# The electron–electron cusp and the Coulomb hole of two electrons on a 3-sphere

## The general statement

I use atomic units (lengths in bohr, energies in hartree) and a nonrelativistic, spin-free Hamiltonian. Two particles with charges $q_1,q_2$ and reduced mass $\mu$ meet in three dimensions, away from all other particles. In their relative coordinate $\mathbf r$,

$$H=-\frac{\nabla^2}{2\mu}+\frac{q_1q_2}{r}+W .$$

I assume that the remainder $W$ is regular at $r=0$ and that each partial wave can be expanded in powers of $r$. The component with the lowest angular momentum $l$ present is then $r^lY_{lm}(a+br+\dots)$. Since

$$\nabla^2(r^kY_{lm})=[k(k+1)-l(l+1)]\,r^{k-2}Y_{lm},$$

the coefficient of $r^{l-1}Y_{lm}$ in $(H-E)\Psi$ is $q_1q_2a-(l+1)b/\mu$, while $W-E$ first enters at order $r^l$. Setting this coefficient to zero gives Kato's cusp condition and its extension to higher $l$:

$$\frac ba=\frac{\mu q_1q_2}{l+1}. \tag{1}$$

For electrons $\mu=1/2$ and $q_1q_2=1$, and antisymmetry assigns even $l$ to singlet pairs and odd $l$ to triplet pairs. A singlet with $\Psi(0)\neq0$ therefore starts as $\Psi(0)(1+r/2)$, and a triplet with a p wave starts as $rY_{1m}(1+r/4)$.

An opposite-spin pair can contain both:

$$\Psi=\Psi(0)(1+r/2)+\mathbf w\cdot\mathbf r+O(r^2).$$

The term linear in $\mathbf w$ drops out of the spherical average of $|\Psi|^2$. Taking the expansion to commute with integration over the other coordinates, I find for the spherically averaged opposite-spin pair density

$$P'(0)=P(0). \tag{2}$$

A finite sum of determinants of smooth orbitals gives a pair density that is smooth in the vector $\mathbf r$. Its linear term averages to zero, so $P'(0)=0$, which violates (2) whenever $P(0)\ne0$.

## A uniform gas of two electrons

I place two electrons on the three-dimensional surface of a ball of radius $R$ in four dimensions. The kinetic energy of each is $-\tfrac12\nabla_i^2$, with $\nabla_i^2$ the Laplace–Beltrami operator. They repel as $1/u$, where $u=2R\sin(\theta/2)$ is the chord and $\theta$ the angle between them. The arc length is $u+O(u^3)$, so slopes at contact are the same in either distance. I omit the constant energy of a neutralising background.

The ground state is nodeless and nondegenerate, hence invariant under rotations. It is thus a function of $\theta$, and its density is uniform. The volume is $2\pi^2R^3$, so the Wigner–Seitz radius is

$$r_s=(3\pi/4)^{1/3}R .$$

Averages over independent, uniformly distributed electrons are

$$\langle F\rangle=\frac2\pi\int_0^\pi F\sin^2\theta\,d\theta .$$

On functions of $\theta$ the total kinetic energy is $-R^{-2}(\partial_\theta^2+2\cot\theta\,\partial_\theta)$.

I write the singlet as $\Psi=f(u)$, with $l=0$. For a triplet I take $\Psi=(x_1-x_2)f(u)$, with $x_i$ one Cartesian coordinate of electron $i$; the prefactor is linear in the separation, so $l=1$. To change variables I use $(du/d\theta)^2=R^2-u^2/4$ and, for the triplet,

$$\nabla_i^2x_i=-\frac{3x_i}{R^2},\qquad \nabla_1x_1\cdot\nabla_1u-\nabla_2x_2\cdot\nabla_2u=(x_1-x_2)\left(\frac2u-\frac{u}{2R^2}\right).$$

For $l=0$ and $l=1$ the Schrödinger equation becomes

$$-\left(1-\frac{u^2}{4R^2}\right)f''-\left(\frac{2l+2}{u}-\frac{(2l+5)u}{4R^2}\right)f'+\left(\frac{3l}{2R^2}+\frac1u\right)f=Ef. \tag{3}$$

## Solution with two basis functions

Inserting $f=1+\gamma u$ into (3) leaves the powers $u^{-1}$, $u^0$ and $u^1$. Their coefficients give, in that order,

$$\gamma=\frac1{2(l+1)},\qquad E=\gamma+\frac{3l}{2R^2},\qquad R^2=\frac{(2l+5)(l+1)}2 .$$

The first relation is independent of $R$ and reproduces (1). The third selects the radius at which the series ends after its linear term.

| State | $\Psi$ | $R^2$ | $E$ | $r_s$ |
|---|---|---|---|---|
| singlet | $1+u/2$ | $5/2$ | $1/2$ | 2.10 |
| triplet | $(x_1-x_2)(1+u/4)$ | $7$ | $13/28$ | 3.52 |

The singlet has no node, so it is the ground state at its radius.

## The shape of the hole

I define the opposite-spin pair function $g$ as $P$ divided by the product of the two spin densities, so that $g=\Psi^2/\langle\Psi^2\rangle$. With $\langle u\rangle=64R/(15\pi)$ and $\langle u^2\rangle=2R^2$, the singlet at $R^2=5/2$ gives

$$g(u)=\frac{(1+u/2)^2}{A},\qquad A=\frac94+\frac{64R}{15\pi}. \tag{4}$$

Thus $g'(0)=g(0)=1/A$, in agreement with (2), and the on-top value is 0.227. The Coulomb hole $g-1$ has a conical minimum at contact. It changes sign at $u=2(\sqrt A-1)$, which is 2.19 bohr, and $g$ rises to 1.52 at the antipode. Since $\langle g-1\rangle=0$, the opposite-spin hole carries no net charge.

In the triplet, averaging $(x_1-x_2)^2$ over orientations at fixed $u$ gives $u^2/4$. The parallel-spin pair density is therefore proportional to $u^2(1+u/4)^2=u^2(1+u/2+\dots)$, so it vanishes at contact and carries the cusp in its cubic term.

## The same singlet expanded in orbitals

As orbitals I take the hyperspherical harmonics. Shell $n=1,2,\dots$ contains the $n^2$ harmonics of degree $n-1$. By the addition theorem each shell supplies one rotation-invariant configuration,

$$\chi_n=\frac{\sin n\theta}{\sin\theta},\qquad\langle\chi_n\chi_m\rangle=\delta_{nm},\qquad\chi_n(0)=n,$$

with kinetic energy $(n^2-1)/R^2$. Projecting $1+u/2$ onto these configurations gives

$$c_n=\delta_{n1}-\frac{32R\,n}{\pi(4n^2-1)(4n^2-9)} .$$

No coefficient vanishes, so a state spanned by $1$ and $u$ needs infinitely many shells. The partial sum $\Psi_N=\sum_{n\le N}c_n\chi_n$ is a polynomial in $\cos\theta=1-u^2/(2R^2)$. It is even in $u$ and has zero slope at contact for every finite $N$.

To obtain its value at contact I use

$$\frac{32n^2}{(4n^2-1)(4n^2-9)}=\frac9{4n^2-9}-\frac1{4n^2-1}.$$

Both sums telescope, leaving

$$\Psi_N(0)=1+\frac{16R\,N(N+1)}{\pi(2N-1)(2N+1)(2N+3)}. \tag{5}$$

The truncated function thus has a rounded bottom that lies above $\Psi(0)=1$, by an amount that decays as $2R/(\pi N)$. With 16 shells, or 1496 orbitals, $\Psi_N(0)$ is still 1.061.

The distance $u$ is varied in the plot, which compares the exact singlet $1+u/2$ at $R^2=5/2$ with its partial sums $\Psi_N$. Each partial sum leaves contact with zero slope and approaches the straight line only farther out. Doubling the number of shells narrows the rounded region and roughly halves the excess at $u=0$, but never produces the cusp.

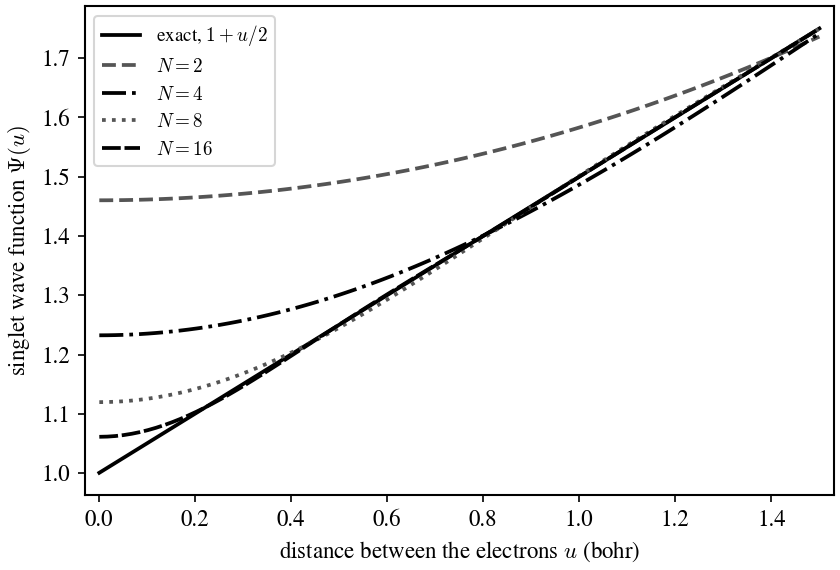

## The on-top value at a metallic density

For the conduction electrons of a model metal line I take the free-electron mass and an assumed $r_s$ of 4 bohr, a density of 2.52 × 10²² cm⁻³. I represent this gas by the two-electron sphere of equal density, with a radius of 3.006 bohr; the numbers below belong to that model. I solve the singlet problem variationally in two bases.

**Orbitals.** Configuration interaction (CI) in $N$ shells requires the matrix of $1/u$. The identity

$$\sin n\theta\,\sin m\theta=\sin\frac\theta2\sum_{j=|n-m|}^{n+m-1}\sin\left[(j+\tfrac12)\theta\right]$$

reduces each element to a sum of terms $1/(j+\tfrac12)$. In terms of the digamma function $\psi$,

$$H_{nm}=\frac{n^2-1}{R^2}\delta_{nm}+\frac{\psi(n+m+\frac12)-\psi(|n-m|+\frac12)}{\pi R}.$$

The normalised lowest eigenvector $C_n$ gives $g(0)=(\sum_n nC_n)^2$.

**Powers of the distance.** With $t=u/(2R)$ I expand $\Psi=\sum_{i=0}^{K-1}a_it^i$ and impose no cusp constraint. The moments are $M_p=\langle t^p\rangle=(8/\pi)\,B(\frac{p+3}2,\frac32)$, with $B$ Euler's beta function. After an integration by parts in the kinetic term, the overlap and Hamiltonian matrices are

$$S_{ij}=M_{i+j},\qquad H_{ij}=\frac{ij\,(M_{i+j-2}-M_{i+j})}{4R^2}+\frac{M_{i+j-1}}{2R}.$$

The lowest solution of $Ha=ESa$, scaled to $a_0=1$, gives $g(0)=1/(a^{\mathsf T}Sa)$ and $g'(0)/g(0)=a_1/R$.

| Basis | $E$ (hartree) | $g(0)$ | $g'(0)/g(0)$ (bohr⁻¹) |
|---|---|---|---|
| CI, $N=1$ | 0.282377 | 1 | 0 |
| CI, $N=2$ | 0.252982 | 0.215 | 0 |
| CI, $N=4$ | 0.251958 | 0.136 | 0 |
| CI, $N=8$ | 0.251836 | 0.101 | 0 |
| CI, $N=16$ | 0.251821 | 0.0849 | 0 |
| powers, $K=2$ | 0.252039 | 0.0340 | 2.095 |
| powers, $K=3$ | 0.251819 | 0.0666 | 1.056 |
| powers, $K=6$ | 0.251819 | 0.0685 | 1.000 |

With six powers, minimising the energy recovers (2) to better than one per cent. The on-top value, 0.0685, lies below the 0.227 of the denser gas in (4). The depth of the hole therefore depends on the density, while the ratio $g'(0)/g(0)=1$ is fixed by (1).

The 16-shell CI energy lies 2.2 × 10⁻⁶ hartree above the six-power energy, less than one part in $10^4$. Its on-top value is nevertheless 24 per cent higher, and its slope at contact is zero.